Dear colleague,

A voltage-biased transition-edge sensor with strong electrothermal feedback, a bath far below its operating temperature $T$ and a phonon noise factor of 1/2 measures a deposited energy with the full width at half maximum

$$\Delta E=2\sqrt{2\ln 2}\;\sqrt{\frac{4k_BT^2C}{\alpha}\sqrt{\frac n2}}\,,\tag{1}$$

where $2\sqrt{2\ln2}$ = 2.355. Here $C$ is the heat capacity, $\alpha$ the logarithmic slope of the resistance with temperature, and $n$ the exponent in the law of heat flow to the bath. I derive this twice: by optimising a filter in the frequency domain, and by estimating the sensor's heat content just before and just after the photon arrives. I then set out what each route assumes and evaluate a model of your titanium–gold photon counter.

## The model

The sensor is one body with one temperature $T_s$. It loses the power $K(T_s^n-T_b^n)$ to a bath at $T_b<T$, with constant $K$ and $n\ge1$. Its resistance is independent of the current and linear in temperature about the operating point,

$$R(T_s)=R_0\left[1+\alpha\,\frac{T_s-T}{T}\right],\qquad \alpha>0 .$$

An ideal source holds the voltage $V$ across its terminals. The circuit has no inductance, and the current $I$ is read without added noise. An energy $E$ is deposited at the known time $t=0$ and thermalises at once. The heat balance and the circuit equation are

$$C\dot T_s=VI-K(T_s^n-T_b^n)+p(t)+E\,\delta(t),\qquad IR(T_s)=V+V_J(t).$$

The model has two noise sources: the fluctuating power $p$ through the thermal link and the Johnson voltage $V_J$. Since $V_J$ arises inside the sensor, the electrical power taken up is the terminal voltage times the current, $VI$. The two sources are independent, white and of zero mean. Their one-sided spectral densities, taken at the operating point, are

$$S_p=4Fk_BT^2G,\qquad S_{V}=4k_BTR_0,$$

where $G=nKT^{n-1}$ is the thermal conductance and $F$ is the phonon noise factor. One-sided means that $\langle p(t)p(t')\rangle=\tfrac12S_p\,\delta(t-t')$.

At the operating point the current is $I_0=V/R_0$, and the Joule power balances the loss:

$$P=VI_0=\frac{GT\phi}{n},\qquad \phi=1-\left(\frac{T_b}{T}\right)^n .$$

Define the thermal time $\tau$, the loop gain $\mathcal L$ and a rate $a$ by

$$\tau=\frac CG,\qquad \mathcal L=\frac{\alpha P}{GT}=\frac{\alpha\phi}{n},\qquad a=\frac{\mathcal L}{\tau}.$$

As variables I take the excess heat content $x=C(T_s-T)$, the drop in Joule power $y=-V(I-I_0)$, which is what you record, and the Johnson noise expressed as a power, $w=I_0V_J$. To first order in the deviations,

$$y=ax-w,\qquad \dot x=-\frac{x}{\tau}-y+p+E\,\delta(t),\tag{2}$$

and the spectral density of $w$ is

$$S_w=I_0^2S_V=4k_BTP=4k_BT^2G\,\frac{\mathcal L}{\alpha}.$$

Without noise, (2) gives the pulse $y=aE\,e^{-(1+\mathcal L)t/\tau}$ for $t>0$. Feedback thus shortens the decay by the factor $1+\mathcal L$, and strong feedback means $\mathcal L\gg1$. Both derivations start from (2).

## First route: the best linear filter

Substitute $x=(y+w)/a$ into the heat balance and collect the recorded quantity on the left:

$$z(t)\equiv\frac{(1+\mathcal L)\,y+\tau\dot y}{\mathcal L}=E\,\delta(t)+\nu(t),\qquad \nu=p-\frac{w+\tau\dot w}{\mathcal L}.$$

The function $z$ is your record referred to the input. With the convention $\tilde f(\omega)=\int f(t)\,e^{-i\omega t}dt$, it is obtained by multiplying $\tilde y$ by $(1+\mathcal L+i\omega\tau)/\mathcal L$. This factor has no zero at real $\omega$, so no information is lost.

Because $p$ and $w$ are independent, their contributions to the spectrum of $\nu$ add:

$$S_\nu(\omega)=S_p+\frac{1+\omega^2\tau^2}{\mathcal L^2}\,S_w=\frac{S_w}{a^2}\,(\omega^2+\gamma^2),$$

where

$$\gamma^2=\frac1{\tau^2}+a^2\,\frac{S_p}{S_w},\qquad\text{that is,}\qquad \gamma\tau=\sqrt{1+F\alpha\mathcal L}\,.\tag{3}$$

The signal $E\,\delta(t)$ has a flat spectrum, while the noise spectrum has doubled from its zero-frequency value at $\omega=\gamma$. The rate $\gamma$ therefore sets the useful bandwidth.

Now form a linear estimate $\hat E=\int u(t)\,z(t)\,dt$ with a real weight $u$, integrating over all time. Its mean is $E\,u(0)$, so it is unbiased if

$$u(0)=\int_{-\infty}^{\infty}\frac{d\omega}{2\pi}\,\tilde u(\omega)=1 .$$

For stationary noise its variance is

$$\operatorname{Var}\hat E=\int_{-\infty}^{\infty}\frac{d\omega}{2\pi}\,|\tilde u|^2\,\frac{S_\nu}{2}.$$

Write $\tilde u$ in the first integral as the product of $\tilde u\sqrt{S_\nu/2}$ and $\sqrt{2/S_\nu}$. The Cauchy–Schwarz inequality then gives

$$1\le\operatorname{Var}\hat E\;\int_{-\infty}^{\infty}\frac{d\omega}{2\pi}\,\frac{2}{S_\nu},$$

with equality when $\tilde u\propto1/S_\nu$. The smallest variance $\sigma^2$ therefore obeys

$$\frac1{\sigma^2}=\int_{-\infty}^{\infty}\frac{d\omega}{2\pi}\,\frac{2}{S_\nu(\omega)}.\tag{4}$$

For our spectrum the integral is

$$\frac1{\sigma^2}=\frac{a^2}{\pi S_w}\int_{-\infty}^{\infty}\frac{d\omega}{\omega^2+\gamma^2}=\frac{a^2}{S_w\gamma}.$$

Inserting $S_w$, $a$ and $\gamma$ gives, for any loop gain and bath temperature within the model,

$$\sigma^2=4k_BT^2C\;\frac{\sqrt{1+F\alpha\mathcal L}}{\alpha\mathcal L}.\tag{5}$$

The weight that achieves this is $\tilde u=2\gamma/(\omega^2+\gamma^2)$, or $u=e^{-\gamma|t|}$. An integration by parts moves the derivative in $z$ onto $u$ and gives the filter to apply to your record:

$$\hat E=\int_{-\infty}^{\infty}\frac{1+\mathcal L+\gamma\tau\,\operatorname{sgn}t}{\mathcal L}\;e^{-\gamma|t|}\,y(t)\,dt .\tag{6}$$

It remains to take the limit, with $F=1/2$. Since $\alpha=n\mathcal L/\phi\ge\mathcal L$, strong feedback implies $F\alpha\mathcal L\gg1$, and the 1 under the root in (5) drops out. With $\alpha\mathcal L=\alpha^2\phi/n$,

$$\sigma^2\to4k_BT^2C\sqrt{\frac{F}{\alpha\mathcal L}}=\frac{4k_BT^2C}{\alpha}\sqrt{\frac{nF}{\phi}}.$$

For $T_b\ll T$ we have $\phi\to1$, and the last root becomes $\sqrt{n/2}$. If the noise is Gaussian, so is $\hat E$. Its distribution falls to half height at $\pm\sigma\sqrt{2\ln2}$ from the centre, so $\Delta E=2\sqrt{2\ln2}\,\sigma$, which is (1).

## Second route: the heat content before and after

The photon makes the heat content jump: $E=x(0^+)-x(0^-)$. I now ask how well the earlier readings fix $x(0^-)$ and how well the later readings fix $x(0^+)$. This route uses Gaussian probabilities in the time domain and takes no result from the first.

Cut time into steps $\delta t$, and put $q=S_p/2$ and $r=S_w/2$. Averaged over step $j$, the noises $p_j$ and $w_j$ are taken to be independent Gaussian numbers with variances $q/\delta t$ and $r/\delta t$. Away from the jump, (2) becomes

$$y_j=ax_j-w_j,\qquad x_{j+1}=b\,x_j-y_j\,\delta t+p_j\,\delta t,\qquad b=1-\frac{\delta t}{\tau}.$$

The Johnson noise enters the heat balance through $y_j$, which you have recorded. Given $x_j$ and $y_j$, the remaining randomness in $x_{j+1}$ is that of $p_j$. The joint probability of the history and the record is therefore a product over steps of a reading factor and a transition factor,

$$\exp\left[-\frac{(y_j-ax_j)^2\,\delta t}{2r}\right]\;\exp\left[-\frac{(x_{j+1}-bx_j+y_j\,\delta t)^2}{2q\,\delta t}\right].$$

Multiplying a Gaussian in $x_j$, of centre $m$ and variance $\Sigma$, by the reading factor and completing the square gives a Gaussian with

$$\frac1{\Sigma'}=\frac1\Sigma+\frac{a^2\delta t}{r},\qquad m'=m+\frac{a\Sigma'\,\delta t}{r}\,(y_j-am).\tag{7}$$

**Before the photon.** Start in the distant past with a Gaussian distribution of $x$. Conditioned on the readings so far, it stays Gaussian, with centre $m_-$ and variance $\Sigma_-$. In each step we apply (7) and then integrate over $x_j$ with the transition factor, which maps

$$m\to b\,m-y_j\,\delta t,\qquad \Sigma\to b^2\Sigma+q\,\delta t .$$

**After the photon.** The probability of the readings from step $j$ to the end of the record, regarded as a function of $x_j$, is proportional to a Gaussian with centre $m_+$ and variance $\Sigma_+$. We build it backwards from the end of the record at $t=t_r$, where nothing is yet known and $\Sigma_+=\infty$. Integrating over $x_{j+1}$ with the transition factor maps

$$m\to\frac{m+y_j\,\delta t}{b},\qquad \Sigma\to\frac{\Sigma+q\,\delta t}{b^2},$$

after which we apply (7).

Let $s$ measure time in the direction in which each recursion runs, so that $s=t_r-t$ for the backward one. As $\delta t\to0$ the recursions become

$$\frac{d\Sigma_\pm}{ds}=\pm\frac{2\Sigma_\pm}{\tau}+q-\frac{a^2\Sigma_\pm^2}{r},\tag{8}$$

$$\frac{dm_\pm}{ds}=\pm\left(\frac{m_\pm}{\tau}+y\right)+\frac{a\Sigma_\pm}{r}\,(y-am_\pm).\tag{9}$$

In (8), phonon noise raises the uncertainty at the rate $q$, and the readings lower it through the quadratic term. The substitution $\Sigma_\pm=(r/a^2)(v\pm1/\tau)$ turns both equations into

$$\frac{dv}{ds}=\gamma^2-v^2,\qquad \gamma^2=\frac1{\tau^2}+\frac{a^2q}{r}.$$

The rate $\gamma$ of (3) has reappeared, here as the rate at which old readings are forgotten. In the forward recursion $v$ starts positive and tends to $\gamma$. In the backward recursion it starts at infinity, so $v=\gamma\coth\gamma s$. At the arrival time, therefore,

$$\Sigma_-=\frac{r}{a^2}\left(\gamma-\frac1\tau\right),\qquad \Sigma_+=\frac{r}{a^2}\left(\gamma\coth\gamma t_r+\frac1\tau\right).$$

**Joining the halves.** If the heat content is $x$ just before the photon, it is $x+E$ just after. The likelihood $W(E)$ of the whole record follows by integrating over the unknown $x$:

$$W(E)\propto\int dx\,\exp\left[-\frac{(x-m_-)^2}{2\Sigma_-}-\frac{(x+E-m_+)^2}{2\Sigma_+}\right]\propto\exp\left[-\frac{(E-\hat E)^2}{2\sigma_r^2}\right],$$

with $\hat E=m_+-m_-$ and $\sigma_r^2=\Sigma_++\Sigma_-$.

To turn this width into the scatter from pulse to pulse, use $\partial_E\ln W=(\hat E-E)/\sigma_r^2$. Since $W$ is a normalised probability density of the record for each $E$, this derivative has zero mean, and its variance equals the Fisher information $-\langle\partial_E^2\ln W\rangle=1/\sigma_r^2$. Hence $\hat E$ is unbiased and has variance $\sigma_r^2$. By the Cramér–Rao inequality no unbiased estimate has a smaller variance. Being linear in the record, $\hat E$ is Gaussian.

The terms in $1/\tau$ cancel in the sum of the two variances, leaving

$$\sigma_r^2=\frac{r\gamma}{a^2}\,(1+\coth\gamma t_r)=\frac{S_w\gamma}{a^2}\;\frac{1}{1-e^{-2\gamma t_r}}.\tag{10}$$

For a long record this is $S_w\gamma/a^2$, in agreement with (5). With strong feedback $\gamma\to a\sqrt{S_p/S_w}$, so that

$$\sigma_r^2\to\frac{\sqrt{S_pS_w}}{a}=4k_BT^2C\sqrt{\frac{F}{\alpha\mathcal L}}.$$

Putting $F=1/2$ and $\mathcal L=\alpha/n$ and multiplying the standard deviation by $2\sqrt{2\ln2}$ gives (1) again. In this limit $\gamma\tau\gg1$, so $\Sigma_-$ and $\Sigma_+$ each supply half of the variance.

The two routes also give the same estimator. With $v=\gamma$, equation (9) reads

$$\frac{dm_\pm}{ds}=-\gamma m_\pm+\frac{\gamma\tau\pm(1+\mathcal L)}{\mathcal L}\,y .$$

Integrating each equation up to the arrival time and forming $m_+-m_-$ reproduces the filter (6).

## What each route assumes

**Both routes** rest on (2): one temperature, a resistance independent of current, ideal voltage bias, a noiseless readout, two independent noise sources at their operating-point strengths, and instant thermalisation at a known time. The linearisation requires the relative changes of temperature and resistance to be small. Their agreement therefore checks the optimisation within this shared model.

Both also need three further premises to pass from (5) to (1): $F=1/2$, $\mathcal L\gg1$ and $T_b\ll T$. At $F=1/2$ the effect of the last two follows from dividing the width given by (5) by that given by (1):

$$\frac{2\sqrt{2\ln2}\,\sigma}{\Delta E}=\left[\frac1\phi\left(1+\frac{2}{\alpha\mathcal L}\right)\right]^{1/4}.\tag{11}$$

This ratio exceeds one, so (1) is approached from above.

**The first route** assumes stationary noise and a record unlimited in both directions, and it finds the best estimate among the linear unbiased ones. It uses the noise spectrum and no other statistical property until the variance is converted to a full width, where Gaussian statistics enter. Whiteness is not used in deriving (4), which holds for any positive spectrum $S_\nu$ that makes the integral converge.

**The second route** assumes Gaussian, white noise from the start, since that is what makes the probability a product of Gaussian factors over time steps. In return it shows that the estimate is best among all unbiased ones, linear or not. It needs a long record before the photon but allows a finite one afterwards, with the cost given by (10).

## A model of your counter at 850 nm

For the titanium–gold sensor on silicon I assume the round parameters $T$ = 0.3 K, $T_b$ = 0.1 K, $C$ = 2 × 10⁻¹⁵ J/K, $G$ = 10⁻⁹ W/K, $\alpha$ = 50 and $n$ = 5, with $F=1/2$. I also assume that each absorbed photon leaves all its energy in the sensor. The following values belong to this model and are not measured properties of the bilayer.

| Quantity | Value |
|---|---|
| Loop gain $\mathcal L$ | 9.96 |
| Pulse decay time $\tau/(1+\mathcal L)$ | 183 ns |
| Filter time $1/\gamma$ | 126 ns |
| Full width from (1) | 0.2606 eV |
| Full width from (5) | 0.2611 eV |
| Photon energy $E_{\rm ph}=hc/\lambda$ | 1.459 eV |

By (11), the two widths differ by 0.20 percent. By (10), a record extending 248 ns beyond the arrival brings the width within a factor 1.01 of its long-record value. One photon changes the resistance by the fraction $\alpha E_{\rm ph}/(CT)$, here 1.9 percent, so the linear model applies to photon numbers $N$ for which $N$ times this fraction is small compared with one.

The width from (5) lies well above the limit (1) at small $\alpha$, where the feedback is weak, and for the model bath at $T_b$ = 0.1 K it has practically merged with that limit by $\alpha$ = 50. The plot shows both widths against $\alpha$, with $T$ = 0.3 K, $C$ = 2 × 10⁻¹⁵ J/K, $n$ = 5 and $F=1/2$ held fixed. The third curve, for a bath only slightly colder than the sensor, stays above (1) even at large $\alpha$, where (11) leaves the factor $\phi^{-1/4}$.

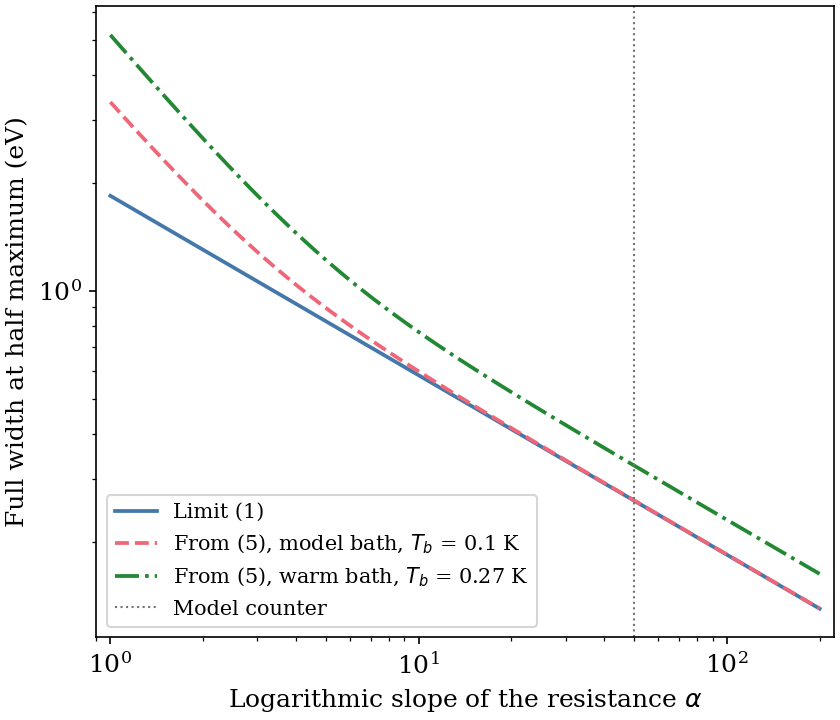

In the linearised equations (2), pulses of $N$ simultaneous photons give Gaussian peaks of equal width centred on $NE_{\rm ph}$, spaced by 13.2 standard deviations. If you place the thresholds midway between the peaks, a pulse with $N\ge1$ absorbed photons is miscounted with probability $\operatorname{erfc}\left[E_{\rm ph}/(2\sqrt2\,\sigma)\right]$, which in this linear approximation is 4.8 × 10⁻¹¹.